**Why the law is exponential.** Take a model film whose sulfonium acid generators are bound to the polymer, immobile and uniform at number density $P_0$. Each yields one acid, acid forms where the photon is absorbed, and none is lost. First-order conversion in the local fluence $E$ (energy per area) means $dh/dE=C(P_0-h)$, so the acid density, starting from zero, is $h=P_0(1-e^{-CE})$.

**Which photons count.** Let $\alpha$ be the whole film's absorption coefficient, defined with base $e$ and constant during exposure. Photons of energy $\hbar\omega$ are absorbed at $\alpha\,dE/\hbar\omega$ per volume. Dividing $dh$ by this gives the differential yield $\phi e^{-CE}$, with initial value

$$\phi=\frac{CP_0\hbar\omega}{\alpha}.$$

**The data.** These values are made for the exercise; errors are independent standard deviations. At 13.5 nm ($\hbar\omega$ = 91.8 eV), a film of thickness $d$ = (40 ± 1) nm with $P_0$ = (0.20 ± 0.01) nm⁻³ has transmittance $T$ = 0.82 ± 0.01. Surface fluences $E_0$ of 5, 20 and 40 mJ/cm² leave unconverted fractions $r$ of 0.80, 0.40 and 0.16, each ± 0.01. The fluences share a relative calibration error $\eta$ of standard deviation 0.04. Find $\alpha$, $C$ and $\phi$.

**Local fluence is not surface fluence.** At normal incidence without reflection, $E=E_0e^{-\alpha z}$ at depth $z$. Put $A=\alpha d=-\ln T$ and $x=CE_0$. The substitution $u=xe^{-\alpha z}$ gives the film average

$$r=\frac1d\int_0^d e^{-CE}\,dz=\frac1A\int_{xT}^{x}\frac{e^{-u}}{u}\,du.$$

This falls strictly from 1 to 0 as $x$ grows, so each reading fixes one $x$.

**How a reading constrains $C$.** Differentiating the limits and the prefactor gives, to first order,

$$\delta r=-S\,\delta\ln x+Sg\,\delta\ln A,$$

$$S=\frac{e^{-xT}-e^{-x}}{A},\qquad g=\frac{e^{-xT}-r}{S}.$$

Numerical inversion yields:

| $E_0$ (mJ/cm²) | $C_i$ (cm²/mJ) | $S_i$ | $g_i$ |
|---|---|---|---|
| 5 | 0.0492 | 0.178 | 0.0967 |
| 20 | 0.0506 | 0.366 | 0.0990 |
| 40 | 0.0507 | 0.292 | 0.102 |

A reading error $\delta r_i$ shifts $\ln C_i$ by $-\delta r_i/S_i$. Inverse-variance weighting therefore gives $\ln C=\sum w_i\ln C_i$, with $w_i=S_i^2/\sum S_j^2$. This $C$ reproduces all three readings within their errors.

The readings follow the film average $r$, which runs between the faster decay $e^{-CE_0}$ at the surface and the slower decay $e^{-CTE_0}$ at the bottom of the film. The unconverted fractions are plotted on a logarithmic axis against $E_0$, all with $C$ = 0.0504 cm²/mJ and $T$ = 0.82. At 40 mJ/cm² the surface retains 0.13 of its generators and the bottom 0.19, on either side of the reading of 0.16.

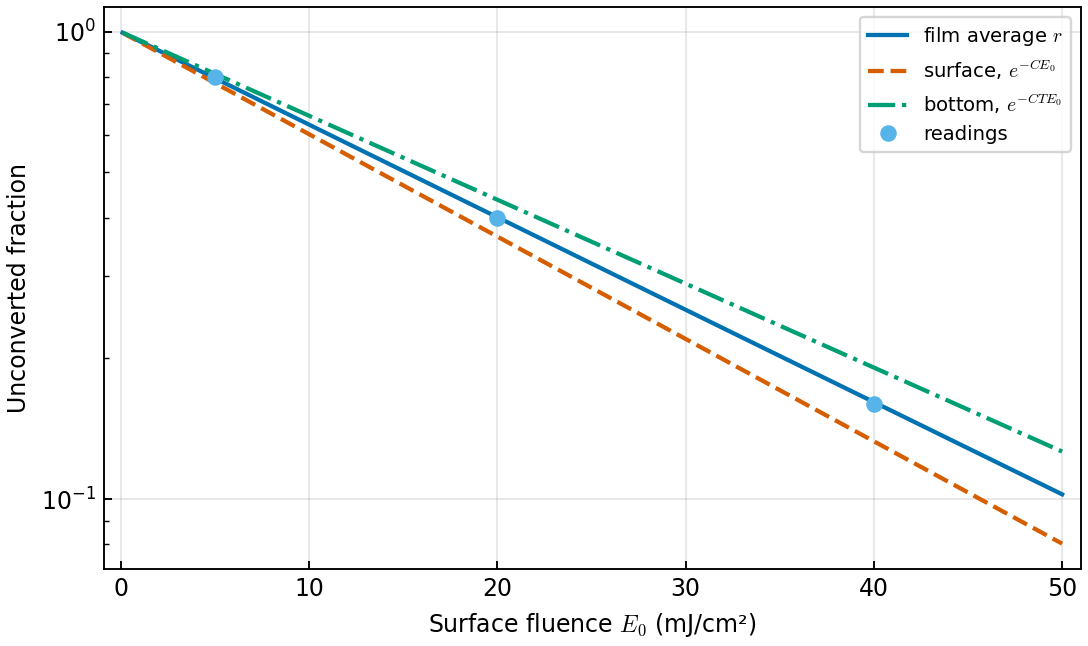

**How the errors carry through.** Hold the weights fixed and put $\bar g=\sum w_ig_i$ = 0.0997. With $\delta\ln A=-\delta T/(TA)$,

$$\delta\ln\alpha=\delta\ln A-\frac{\delta d}{d},\qquad \delta\ln C=-\frac{\sum S_i\,\delta r_i}{\sum S_i^2}+\bar g\,\delta\ln A-\eta.$$

Hence

$$\frac{\delta\phi}{\phi}=\frac{(1-\bar g)\,\delta T}{TA}+\frac{\delta P_0}{P_0}-\eta+\frac{\delta d}{d}-\frac{\sum S_i\,\delta r_i}{\sum S_i^2}.$$

In this order the terms contribute standard deviations of 5.5, 5.0, 4.0, 2.5 and 2.0 %, adding in quadrature to 9.0 %. The transmittance contributes most. Its error moves $C$ and $\alpha$ in the same direction and partly cancels in their ratio; treating them as independent would wrongly replace $1-\bar g$ by $\sqrt{1+\bar g^2}$.

**What the data determine.** For the model film,

- $\alpha$ = (4.96 ± 0.33) µm⁻¹,
- $C$ = (0.0504 ± 0.0023) cm²/mJ,
- $\phi$ = 2.99 ± 0.27 acids per absorbed photon.

The yield exceeds one: initially one acid forms per 31 eV absorbed. With the same weights and $A$ taken from $T$, dropping the errors in $r$ would still leave 8.8 % uncertainty in $\phi$.